\textbf{Question.} In a two-electron ion the distances $r_1$, $r_2$ and $r_{12}$ are tied together by the triangle inequalities, so their ranges are not independent. How do Pekeris's perimetric coordinates remove this constraint and turn the Schr\"odinger equation into a recurrence for Laguerre coefficients? Why are there 33 terms, why is the eigenvalue problem linear although the coordinates contain the energy, and what does the lowest truncation give for O$^{6+}$?

\textbf{Answer.}

\subsection*{1. Premises}

Take two nonrelativistic electrons and a fixed point nucleus of integer charge $Z$. In atomic units (lengths in bohr, energies in hartree),
\begin{equation}
H=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2+V,\qquad V=-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac{1}{r_{12}} .
\end{equation}
We seek a bound state with zero total orbital angular momentum and energy $E<0$, and take $\psi$ real, bounded and exponentially decaying. Such a state is invariant under a common rotation of both positions, so it is a function of $r_1,r_2,r_{12}$. The equation $H\psi=E\psi$ is the condition that
\begin{equation}\label{eq:J}
J=\int\Big[\tfrac12|\nabla_1\psi|^2+\tfrac12|\nabla_2\psi|^2+(V-E)\psi^2\Big]d\tau
\end{equation}
be stationary at fixed $E$.

If $\gamma$ is the angle between $\mathbf r_1$ and $\mathbf r_2$, the law of cosines gives $r_{12}\,dr_{12}=r_1r_2\sin\gamma\,d\gamma$ at fixed $r_1,r_2$. The orientation of the triangle contributes a factor $8\pi^2$, so
\begin{equation}
d\tau=8\pi^2\,r_1r_2r_{12}\,dr_1\,dr_2\,dr_{12}.
\end{equation}
Let subscripts on $\psi$ denote partial derivatives, and put $\mathbf r_{12}=\mathbf r_1-\mathbf r_2$. The chain rule gives $\nabla_1\psi=\hat{\mathbf r}_1\psi_{r_1}+\hat{\mathbf r}_{12}\psi_{r_{12}}$, whose square is
\begin{equation}\label{eq:grad}
|\nabla_1\psi|^2=\frac{1+\cos\chi}{2}(\psi_{r_1}+\psi_{r_{12}})^2+\frac{1-\cos\chi}{2}(\psi_{r_1}-\psi_{r_{12}})^2 ,
\end{equation}
with $\cos\chi=\hat{\mathbf r}_1\cdot\hat{\mathbf r}_{12}=(r_1^2+r_{12}^2-r_2^2)/(2r_1r_{12})$. Exchanging the electrons gives $|\nabla_2\psi|^2$.

\subsection*{2. Perimetric coordinates}

Put $\varepsilon=\sqrt{-E}>0$ and define
\begin{equation}
u=\varepsilon(r_2+r_{12}-r_1),\quad v=\varepsilon(r_1+r_{12}-r_2),\quad w=2\varepsilon(r_1+r_2-r_{12}).
\end{equation}
The three triangle inequalities read $u\ge0$, $v\ge0$, $w\ge0$. The inverse map is
\begin{equation}\label{eq:inv}
r_1=\frac{2v+w}{4\varepsilon},\qquad r_2=\frac{2u+w}{4\varepsilon},\qquad r_{12}=\frac{u+v}{2\varepsilon},
\end{equation}
so every point of the octant gives nonnegative distances that form a triangle. Each coordinate therefore runs from $0$ to $\infty$ independently of the others. Adding the definitions gives
\begin{equation}\label{eq:exp}
e^{-(u+v+w)/2}=e^{-\varepsilon(r_1+r_2)} .
\end{equation}
Electron exchange swaps $u$ and $v$ and leaves $w$ unchanged.

The Jacobian $\partial(u,v,w)/\partial(r_1,r_2,r_{12})$ is $8\varepsilon^3$, hence
\begin{equation}
d\tau=\frac{\pi^2D}{32\,\varepsilon^6}\,du\,dv\,dw,\qquad D=(u+v)(2u+w)(2v+w).
\end{equation}
By \eqref{eq:inv}, the factor $D$ clears all three Coulomb denominators: $DV=-2\varepsilon P$, with
\begin{equation}\label{eq:P}
\begin{aligned}
P&=4Z(u+v)(u+v+w)-(2u+w)(2v+w)\\
&=4Z(u^2+v^2)+g\,[4uv+2(u+v)w]-w^2,\qquad g=2Z-1 .
\end{aligned}
\end{equation}

For the kinetic term the chain rule gives $\psi_{r_1}+\psi_{r_{12}}=2\varepsilon\psi_v$ and $\psi_{r_1}-\psi_{r_{12}}=-2\varepsilon(\psi_u-2\psi_w)$. Factoring the differences of squares in $1\pm\cos\chi$ gives
\begin{equation}
1+\cos\chi=\frac{2v(2u+2v+w)}{(u+v)(2v+w)},\qquad 1-\cos\chi=\frac{2uw}{(u+v)(2v+w)} .
\end{equation}
Then \eqref{eq:grad} becomes
\begin{equation}
D|\nabla_1\psi|^2=4\varepsilon^2(2u+w)\big[v(2u+2v+w)\psi_v^2+uw(\psi_u-2\psi_w)^2\big].
\end{equation}
Adding the same expression with $u\leftrightarrow v$ yields $4\varepsilon^2\sum_{ij}A_{ij}\psi_i\psi_j$, where $i,j$ run over $u,v,w$ and the symmetric matrix $A$ has the entries
\begin{equation}\label{eq:A}
\begin{aligned}
A_{uu}&=u(4v^2+4vw+2w^2)+4u^2(v+w),\\
A_{vv}&=v(4u^2+4uw+2w^2)+4v^2(u+w),\\
A_{ww}&=8w(u^2+v^2)+4w^2(u+v),\\
A_{uw}&=-2uw(2u+w),\quad A_{vw}=-2vw(2v+w),\quad A_{uv}=0 .
\end{aligned}
\end{equation}
Their sum is $\sum_{ij}A_{ij}=2D$.

\subsection*{3. An equation linear in $\varepsilon$}

Insert these results and $E=-\varepsilon^2$ into \eqref{eq:J}:
\begin{equation}\label{eq:J2}
J=\frac{\pi^2}{16\,\varepsilon^5}\int\Big[\varepsilon\Big(\sum_{ij}A_{ij}\psi_i\psi_j+\tfrac12D\psi^2\Big)-P\psi^2\Big]du\,dv\,dw .
\end{equation}
Now vary $\psi$ and integrate by parts. Row $i$ of $A$ vanishes on the face where coordinate $i$ is zero, and $\psi$ decays at infinity, so no surface terms arise. Stationarity gives
\begin{equation}\label{eq:pencil}
P\psi=\varepsilon K\psi,\qquad K=-\sum_{ij}\partial_iA_{ij}\partial_j+\tfrac12D ,
\end{equation}
where a derivative acts on everything to its right.

Neither $P$ nor $K$ contains $\varepsilon$. The kinetic term and $-E$ both scale as $\varepsilon^2$, the potential scales as $\varepsilon$, and one power has been divided out. Both operators are symmetric in the measure $du\,dv\,dw$. Moreover $K$ is positive definite, because its quadratic form is a sum of squares with positive weights inside the octant.

\subsection*{4. Laguerre functions}

Let $L_n$ be the Laguerre polynomials with $L_n(0)=1$, and set $L_{-1}=0$. The functions $\phi_n(x)=e^{-x/2}L_n(x)$ are orthonormal and complete on $(0,\infty)$. We use the standard identities
\begin{equation}
\begin{aligned}
xL_n&=-(n+1)L_{n+1}+(2n+1)L_n-nL_{n-1},\\
xL_n'&=n(L_n-L_{n-1}),\qquad xL_n''+(1-x)L_n'=-nL_n .
\end{aligned}
\end{equation}
With $\partial=d/dx$, define
\begin{equation}
\begin{aligned}
N&=-\partial x\partial+\tfrac14x, & M&=\tfrac12(xN+Nx)=-\partial x^2\partial+\tfrac14x^2-\tfrac12,\\
S&=x\partial+\tfrac12, & Y&=\tfrac12(xS+Sx)=x^2\partial+x .
\end{aligned}
\end{equation}
The three identities give the action of $x$, $S$ and $N$ on $\phi_n$, and composition gives that of $x^2$, $M$ and $Y$. The coefficients of the resulting functions are
\begin{equation}\label{eq:oneD}
\begin{array}{c|ccccc}
 & \phi_{n-2} & \phi_{n-1} & \phi_n & \phi_{n+1} & \phi_{n+2}\\ \hline
x & 0 & -n & 2n+1 & -(n+1) & 0\\
S & 0 & -\tfrac12n & 0 & \tfrac12(n+1) & 0\\
N & 0 & 0 & n+\tfrac12 & 0 & 0\\
x^2 & n(n-1) & -4n^2 & 6n^2+6n+2 & -4(n+1)^2 & (n+1)(n+2)\\
M & 0 & -n^2 & \tfrac12(2n+1)^2 & -(n+1)^2 & 0\\
Y & \tfrac12n(n-1) & -n^2 & 0 & (n+1)^2 & -\tfrac12(n+1)(n+2)
\end{array}
\end{equation}

To express $K$ through these operators, label each by the variable on which it acts. By \eqref{eq:A}, the terms with $i=j$ are built from $-\partial x\partial=N-\tfrac14x$ and $-\partial x^2\partial=M+\tfrac12-\tfrac14x^2$. In the mixed terms use $x\partial=S-\tfrac12$, $\partial x=S+\tfrac12$, $x^2\partial=Y-x$ and $\partial x^2=Y+x$:
\begin{equation}
-\partial_uA_{uw}\partial_w-\partial_wA_{uw}\partial_u=8Y_uS_w+4S_uY_w-4u-2w ,
\end{equation}
and likewise for $v$. The constants $\tfrac12$ that accompany $M$ contribute $4(u+v+w)$, which cancels the linear terms of the two mixed pairs. Since $\sum_{ij}A_{ij}=2D$, the remaining cubic polynomial is
\begin{equation}
\tfrac12D-\tfrac14(A_{uu}+A_{vv}+A_{ww})=-uw(2u+w)-vw(2v+w).
\end{equation}
Therefore $K=k+\tilde k$, where $\tilde k$ is $k$ with $u\leftrightarrow v$ and
\begin{equation}\label{eq:k}
\begin{aligned}
k={}&(4v^2+4vw+2w^2)N_u+8u^2N_w+4(v+w)M_u+4uM_w\\
&+(8Y_uS_w-2u^2w)+(4S_uY_w-uw^2).
\end{aligned}
\end{equation}

\subsection*{5. The 33-term recurrence}

By the premises $\psi$ is square integrable over the octant, so it can be expanded as
\begin{equation}
\psi=\sum_{l,m,n\ge0}C_{lmn}\,|lmn\rangle,\qquad |lmn\rangle=e^{-(u+v+w)/2}L_l(u)L_m(v)L_n(w).
\end{equation}
Let $K_{abc}(l,m,n)$ be the coefficient of $|l+a,m+b,n+c\rangle$ in $K|lmn\rangle$, and define $P_{abc}$ in the same way. Project \eqref{eq:pencil} on $|lmn\rangle$ and let the symmetric operators act on that function. The result is
\begin{equation}\label{eq:rec}
\boxed{\;\sum_{a,b,c}\big[P_{abc}(l,m,n)-\varepsilon K_{abc}(l,m,n)\big]\,C_{l+a,\,m+b,\,n+c}=0\;}
\end{equation}
with $C=0$ whenever an index is negative.

The shifts $(a,b,c)$ can be counted from \eqref{eq:oneD}. The quadratic polynomial $P$ and the first line of \eqref{eq:k} produce shifts with $|a|+|b|+|c|\le2$. There are $1+6+18=25$ of these.

The two brackets in the second line of \eqref{eq:k} can also reach $|a|+|b|+|c|=3$. For $(2,0,1)$ the first bracket gives $(-2+2)(l+1)(l+2)(n+1)=0$. For $(1,0,2)$ the second gives $(-1+1)(l+1)(n+1)(n+2)=0$. The reversed shifts vanish because $K$ is symmetric. When the two indices move in opposite directions the contributions add, so $\pm(2,0,-1)$ and $\pm(-1,0,2)$ survive. The operator $\tilde k$ supplies four more, and the total is $25+4+4=33$.

Each coefficient is a sum of products of entries of \eqref{eq:oneD}. For example, the shift $(1,1,0)$ in $K$ comes from $4vM_u+4uM_v$ and has the coefficient $4(m+1)(l+1)^2+4(l+1)(m+1)^2$. Write $\lambda=2l+1$, $\mu=2m+1$, $\nu=2n+1$. Collecting the products from \eqref{eq:P} and \eqref{eq:k} gives the diagonal terms
\begin{equation}\label{eq:diag}
\begin{aligned}
P_{000}&=2Z(3\lambda^2+3\mu^2+2)+2g\,[2\lambda\mu+(\lambda+\mu)\nu]-(6n^2+6n+2),\\
K_{000}&=5\lambda\mu(\lambda+\mu)+4\lambda\mu\nu+(\lambda+\mu)(2\nu^2+1)+\nu(5\lambda^2+5\mu^2+2),
\end{aligned}
\end{equation}
and the off-diagonal terms
\begin{equation}\label{eq:off}
\begin{array}{c|l|l}
(a,b,c) & P_{abc} & K_{abc}\\ \hline
(1,0,0) & -2(l+1)[8Z(l+1)+g(2\mu+\nu)] & -2(l+1)[2(m+n+1)(6l+2m+7)+n(n+1)]\\
(0,0,1) & -4(n+1)[g(l+m+1)-n-1] & -4(n+1)[4lm+l+m-l^2-m^2+2(n+1)(l+m+1)]\\
(2,0,0) & 4Z(l+1)(l+2) & 4(l+1)(l+2)(m+n+1)\\
(0,0,2) & -(n+1)(n+2) & 0\\
(1,1,0) & 4g(l+1)(m+1) & 4(l+1)(m+1)(l+m+2)\\
(1,-1,0) & 4g(l+1)m & 4(l+1)m(l+m+1)\\
(1,0,1) & 2g(l+1)(n+1) & 2(l+1)(n+1)(2m+n+2)\\
(1,0,-1) & 2g(l+1)n & 2(l+1)n(2m-4l-n-3)\\
(2,0,-1) & 0 & 4(l+1)(l+2)n\\
(-1,0,2) & 0 & 2l(n+1)(n+2)
\end{array}
\end{equation}
The other shifts follow from the symmetry of the operators and from electron exchange,
\begin{equation}
K_{-a,-b,-c}(l,m,n)=K_{abc}(l-a,m-b,n-c),\qquad K_{bac}(l,m,n)=K_{abc}(m,l,n),
\end{equation}
with the same rules for $P$. For integer $Z$, every $P_{abc}$ and $K_{abc}$ is an integer. The Pauli principle requires $C_{mln}=C_{lmn}$ for singlets and $C_{mln}=-C_{lmn}$ for triplets.

\subsection*{6. Truncation}

Keep the functions and the equations \eqref{eq:rec} with $l+m+n\le\omega$, in one exchange symmetry. This leaves a finite linear eigenproblem,
\begin{equation}
\mathsf P\,\mathbf C=\varepsilon\,\mathsf K\,\mathbf C .
\end{equation}
Its roots are real, since both matrices are symmetric and $\mathsf K$ is positive definite.

Take a positive root and build $\psi$ from its eigenvector, using that same $\varepsilon$ in the coordinates. By \eqref{eq:J2}, $J$ is proportional to $\mathbf C^{T}(\varepsilon\mathsf K-\mathsf P)\mathbf C=0$, so the expectation value of $H$ is $-\varepsilon^2$. The variational theorem then gives $E_0\le-\varepsilon^2$ for the ground-state energy $E_0$. The largest root is the maximum of $\mathbf C^T\mathsf P\mathbf C/\mathbf C^T\mathsf K\mathbf C$, so it cannot decrease when $\omega$ grows.

\subsection*{7. Lowest truncation for O$^{6+}$}

At $\omega=0$ the single function is $e^{-\varepsilon(r_1+r_2)}$, by \eqref{eq:exp}. With \eqref{eq:diag}, the recurrence reduces to
\begin{equation}
(32Z-10-32\varepsilon)\,C_{000}=0,\qquad \varepsilon=Z-\tfrac{5}{16}.
\end{equation}
For O$^{6+}$, $Z=8$, this gives $\varepsilon=7.6875$ and $E=-59.0977$ hartree.

The off-diagonal terms first enter at $\omega=1$. In the singlet basis $|000\rangle$, $|100\rangle+|010\rangle$, $|001\rangle$, the coefficients \eqref{eq:diag} and \eqref{eq:off} give
\begin{equation}
\mathsf P=\begin{pmatrix}32Z-10&12-56Z&8-8Z\\ 12-56Z&224Z-52&8Z-4\\ 8-8Z&8Z-4&48Z-30\end{pmatrix},\qquad
\mathsf K=8\begin{pmatrix}4&-7&-1\\ -7&36&-2\\ -1&-2&12\end{pmatrix}.
\end{equation}
At $Z=8$ the largest root of $\det(\mathsf P-\varepsilon\mathsf K)=0$ and its energy are
\begin{equation}
\varepsilon=7.69057,\qquad E=-59.1448\ \text{hartree},
\end{equation}
which lies 0.0472 hartree below the one-term value. With $L_1(x)=1-x$, the eigenvector corresponds to
\begin{equation}
\psi\propto e^{-\varepsilon(r_1+r_2)}\big[1+0.278\,r_{12}-0.171\,(r_1+r_2)\big].
\end{equation}
The coefficient of $r_{12}$ is positive, so at fixed $r_1+r_2$ this function increases with the distance between the electrons.

The energy gained by the two added functions rises at small nuclear charge and then levels off, reaching 0.0472 hartree at O$^{6+}$, although the one-term energy $-(Z-\tfrac{5}{16})^2$ grows quadratically in magnitude. The curve is the difference $E(\omega=0)-E(\omega=1)$, obtained from the largest root of $\det(\mathsf P-\varepsilon\mathsf K)=0$ in the singlet basis with $Z$ treated as a continuous parameter.

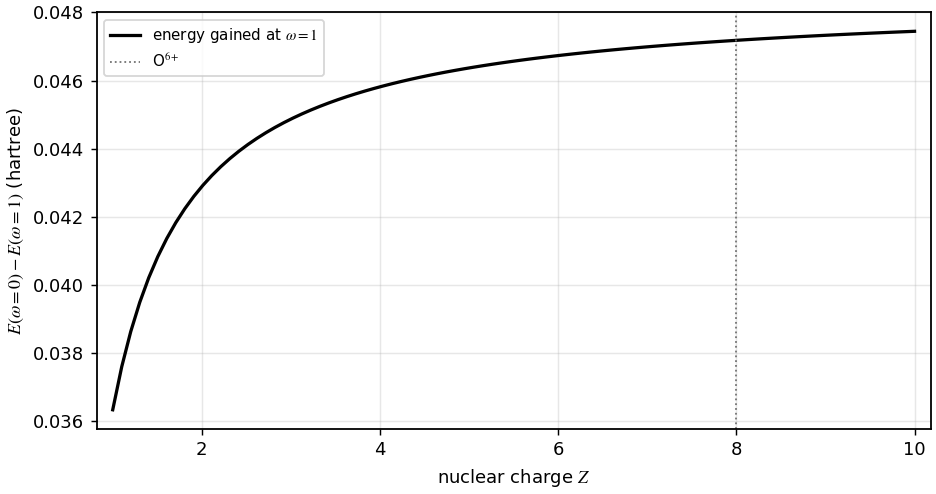

The one-electron ion O$^{7+}$ has the ground-state energy $-Z^2/2$, so the ionization energy of O$^{6+}$ is at least $\varepsilon^2-Z^2/2$. For the nonrelativistic Hamiltonian with a fixed point nucleus, this lower bound is 737.4 eV at $\omega=0$ and 738.6 eV at $\omega=1$.